No net pressure heating for isothermal electrons

The pressure gradient of an electron fluid is balanced by an electric field, and that field does work on moving electrons. This guide proves that the work, summed over the discharge and over one radio-frequency cycle, is zero when the electron temperature is uniform in space and constant in time. It then finds what a temperature variation changes. At each "Predict" line, cover what follows and write down your own answer first.

1. Premises and conventions

The x axis is normal to the electrodes, and all quantities depend on x and time t. Energies and powers integrated over x are per unit electrode area. The electrons have mass m, charge −e with e > 0, density n, fluid velocity u and temperature T. Their pressure is the scalar p = n kB T. The time derivative following the fluid is

D/Dt = ∂/∂t + u ∂/∂x.

(a) Ionisation, attachment, detachment and recombination are absent, so
∂n/∂t + ∂(nu)/∂x = 0.

(b) The fluid is collisionless:
m n Du/Dt = −e n E − ∂p/∂x.

(c) The electrons occupy a(t) < x < b(t), where n > 0. No electron crosses an end, so u = da/dt at x = a and u = db/dt at x = b.

(d) Each end is either a wall at rest, where u = 0, or a moving edge at which n falls continuously to zero. In both cases pu = 0 there.

(e) All fields and both ends repeat after a period τ. The fields are smooth inside the interval, and T, u, ∂u/∂x and DT/Dt are bounded.

2. The power delivered by the pressure field

Solve the momentum equation for E:

E = −(m/e) Du/Dt − (1/(en)) ∂p/∂x.

The second term is the pressure field, Ep = −(1/(en)) ∂p/∂x. The first is the inertial field.

Predict: is the power density delivered by Ep equal to +u ∂p/∂x or −u ∂p/∂x?

The electric force per unit volume is −e n E, and power density is force density times velocity. Hence

−e n u Ep = +u ∂p/∂x.

The sign is positive because the electric force from Ep opposes the pressure force −∂p/∂x. The power summed over the discharge is

P(t) = ∫ u (∂p/∂x) dx, from a to b.

The quantity to be found is the work per cycle, W = ∮ P dt, where ∮ denotes one full period.

3. From pressure gradient to compression

Integrate by parts:

P = [pu] − ∫ p (∂u/∂x) dx.

The bracket is the value at b minus the value at a. By premise (d) it vanishes, so

P = −∫ p (∂u/∂x) dx.

Predict: which premise turns ∂u/∂x into a statement about density?

Continuity does. Expanding its flux term gives Dn/Dt + n ∂u/∂x = 0, so

∂u/∂x = −(1/n) Dn/Dt = −D ln(n/n*)/Dt.

Here n* is a constant reference density that makes the logarithm's argument a pure number. Therefore

P = ∫ n kB T [D ln(n/n*)/Dt] dx.   (A)

In this integral, fluid elements that are being compressed contribute positively and those that are expanding contribute negatively.

4. A rule for derivatives following the fluid

For a function f(x,t) with nf integrable and nf(u − end velocity) zero at each end, differentiate ∫ n f dx. Both ends move with the fluid, so the Leibniz rule gives

d/dt ∫ n f dx = ∫ ∂(nf)/∂t dx + [n f u]
= ∫ [∂(nf)/∂t + ∂(n u f)/∂x] dx.

The product rule separates the integrand into

f [∂n/∂t + ∂(nu)/∂x] + n [∂f/∂t + u ∂f/∂x].

The first bracket is zero by continuity. Hence

d/dt ∫ n f dx = ∫ n (Df/Dt) dx.   (B)

The choice f = ln(n/n*) is allowed even at an edge of zero density, because n ln(n/n*) tends to zero as n tends to zero.

5. The isothermal result

Let T be uniform in space and constant in time. It then leaves the integral in (A), and rule (B) with f = ln(n/n*) gives

P = kB T dS/dt, with S(t) = ∫ n ln(n/n*) dx.

Predict: must P vanish at each instant?

No. The electron distribution can become more or less concentrated during the cycle, and S changes with it. But S depends on the density profile, and the profile returns to its starting form after one period. Thus

W = kB T [S(t + τ) − S(t)] = 0.

This is the result: under premises (a) to (e), isothermal electrons receive no net work from the pressure field. The choice of n* has no effect. Changing it adds to S a constant times the total electron number, which is conserved.

6. Why the sum over space matters

Predict: is the cycle average of u ∂p/∂x also zero at each point?

A counterexample settles it. Put walls at x = 0 and x = L, and write X = πx/L and θ = ωt, with ω = 2π/τ. Take

n = n0 [1 + A cos X cos θ + B cos 2X sin θ],
nu = (n0 ω L/π) [A sin X sin θ − (B/2) sin 2X cos θ],

with A and B nonzero and |A| + |B| < 1. The density is positive, the flux vanishes at both walls, and substitution confirms continuity.

For constant T, the local power density is kB T (nu)(∂n/∂x)/n. To second order in the amplitudes, n in the denominator may be replaced by n0. The density gradient is

∂n/∂x = −(π n0/L) [A sin X cos θ + 2B sin 2X sin θ].

Multiply this by the flux and average over θ. The averages of sin²θ and cos²θ are 1/2, and that of sin θ cos θ is zero. The two surviving products give

average local power density = −(3/4) n0 kB T ω A B sin X sin 2X.

This is nonzero at general X, so the field heats some regions and cools others. Its integral from X = 0 to X = π vanishes because sin X and sin 2X are orthogonal there. The theorem therefore concerns the sum over the discharge, not each point.

7. The inertial field adds no net work

The power density delivered by the inertial field is m n u Du/Dt = n D(mu²/2)/Dt. By rule (B), its integral over x is the time derivative of the directed kinetic energy:

∫ m n u (Du/Dt) dx = d/dt ∫ (m n u²/2) dx.

Over one period this integrates to zero. Under the stated premises, the total electrical work on the electrons per cycle therefore equals W. For isothermal electrons both are zero.

8. What temperature variation changes

Return to (A) and let T vary. The product rule gives

n T D ln(n/n*)/Dt = n D[T ln(n/n*)]/Dt − n ln(n/n*) DT/Dt.

By rule (B), the first term on the right becomes a total time derivative after integration over x. It disappears over a cycle, leaving

W = −kB ∮ dt ∫ n ln(n/n*) (DT/Dt) dx.   (C)

If W is nonzero, DT/Dt must be nonzero somewhere during the cycle. Temperature variation is therefore necessary for net pressure heating.

Predict: is it also sufficient?

Consider T = T0 (n/n*)^(γ−1), with constant γ > 1. Then

n kB T D ln(n/n*)/Dt = n D[kB T/(γ − 1)]/Dt.

Rule (B) again produces a total time derivative, so W = 0 although T varies. The phase relation between temperature and compression decides the outcome, as the next model shows.

9. Illustration: an oxygen discharge at 10 mTorr

The model has an assumed gas temperature of 300 K and an assumed electron–molecule collision cross section of 5 × 10⁻²⁰ m². With gas density ng = pg/(kB Tg), where pg is the gas pressure, the mean free path is 1/(ng σ) = 62.1 mm. This exceeds the assumed electrode gap of 26 mm, and the model treats the electrons as collisionless.

Let N(x) be the positive-ion density minus the negative-ion density. It is assumed fixed during the cycle, with

N(x) = N0 (1 − y²), y = tanh(x/ℓ),

where x = 0 is the midplane. The assumed values are N0 = 5 × 10¹⁵ m⁻³ and ℓ = 10 mm.

The electrons fill the range −Y + q < y < Y + q, and n = N inside it. The displacement is q = Q sin θ, with θ = ωt and assumed values Y = 0.8 and Q = 0.05. The electron edges then stay between the electrodes, reaching at most 12.6 mm from the midplane.

To make the edges satisfy premise (d), write n = N(x) φ(y − q). The function φ is 1 inside the range and falls smoothly to 0 in a thin layer at each end. Take

u = Γ/N, with Γ = N0 ℓ dq/dt.

Since dy/dx = N/(N0 ℓ), the two terms of continuity are −N φ′ dq/dt and +N φ′ dq/dt. They cancel. Moreover ∂u/∂x stays bounded as the layers become thin, so their contribution to −∫ p (∂u/∂x) dx tends to zero.

Let T depend on time but not on x. In the thin-layer limit,

P = −kB T ∫ N [∂(Γ/N)/∂x] dx = kB T Γ ∫ (1/N)(dN/dx) dx = kB T Γ G(q),

G(q) = ln{[1 − (Y + q)²]/[1 − (q − Y)²]}.

Predict: does moving the electron population off centre compress it or expand it?

For q > 0, (Y + q)² exceeds (q − Y)², so G < 0. Exchanging q for −q inverts the ratio, so G is odd. With constant T, P is therefore negative while |q| grows and positive while |q| shrinks. The population expands on its way out and is compressed on its way back to the centre.

Now compare constant temperature with an assumed modulation at twice the driving frequency:

kB T = kB T0 [1 + ε cos(2θ + δ)].

The assumed values are kB T0 = 3 eV and ε = 0.2. Compression is greatest at q = 0, where cos 2θ = 1, so a positive δ between 0 and π means that temperature leads compression.

Insert this temperature into W = ∮ P dt and use dq = Q cos θ dθ. The constant part of T gives the integral of G(q) dq around a closed path, which is zero. In the modulated part, expand

cos(2θ + δ) = cos 2θ cos δ − sin 2θ sin δ.

The term with cos 2θ is odd in θ after multiplication by cos θ G, so it integrates to zero. The term with sin 2θ = 2 sin θ cos θ remains:

W = ε N0 ℓ kB T0 K sin δ,
K = −2Q ∮ sin θ cos²θ G(Q sin θ) dθ.

Because G has the opposite sign to sin θ, K is positive. For the assumed amplitudes, K = 0.0353.

The comparison is now direct:

• Constant temperature, ε = 0: W = 0.
• Modulation in phase with compression, δ = 0: W = 0.
• Modulation leading, δ = π/2: W = +1.70 × 10⁻⁷ J/m² per cycle.
• Modulation lagging, δ = −π/2: the same magnitude with a negative sign.

At an assumed driving frequency of 13.56 MHz, the leading modulation gives a mean pressure-heating power of 2.30 W/m². This value belongs to the model with its prescribed temperature. Its origin is the timing: the electrons are hotter while being compressed than while expanding, so the work done on them exceeds the work they return.

The comparison of constant, leading and lagging temperature is plotted as the work ∫ P dt accumulated from θ = 0 over one period, with N0 = 5 × 10¹⁵ m⁻³, ℓ = 10 mm, Y = 0.8, Q = 0.05 and kB T0 = 3 eV, and with ε = 0.2 for the two modulated cases. All three curves first fall as the electrons expand and then rise as they are compressed. At the end of the period the constant-temperature curve is back at zero, while the leading one finishes above zero and the lagging one equally far below.

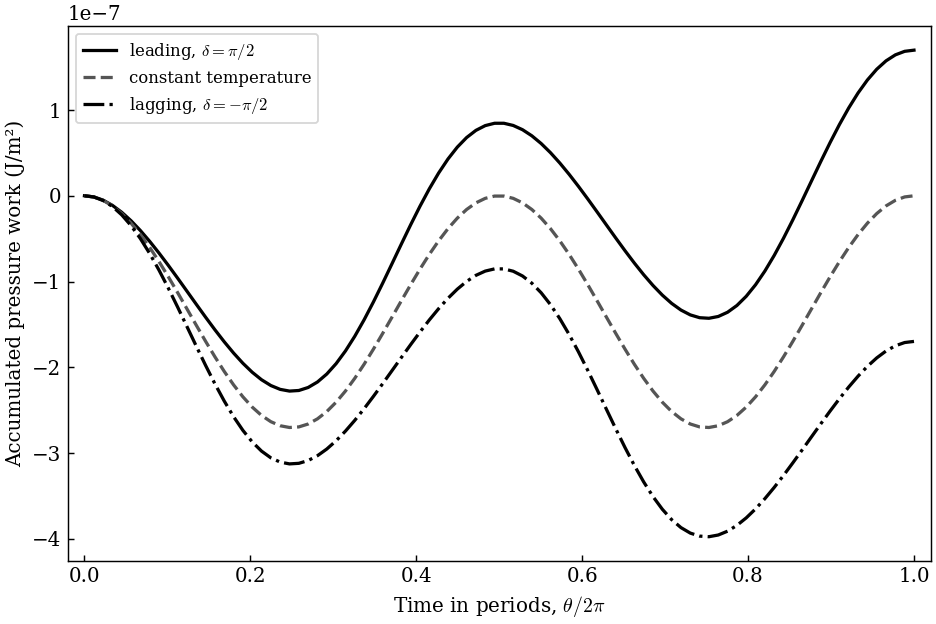

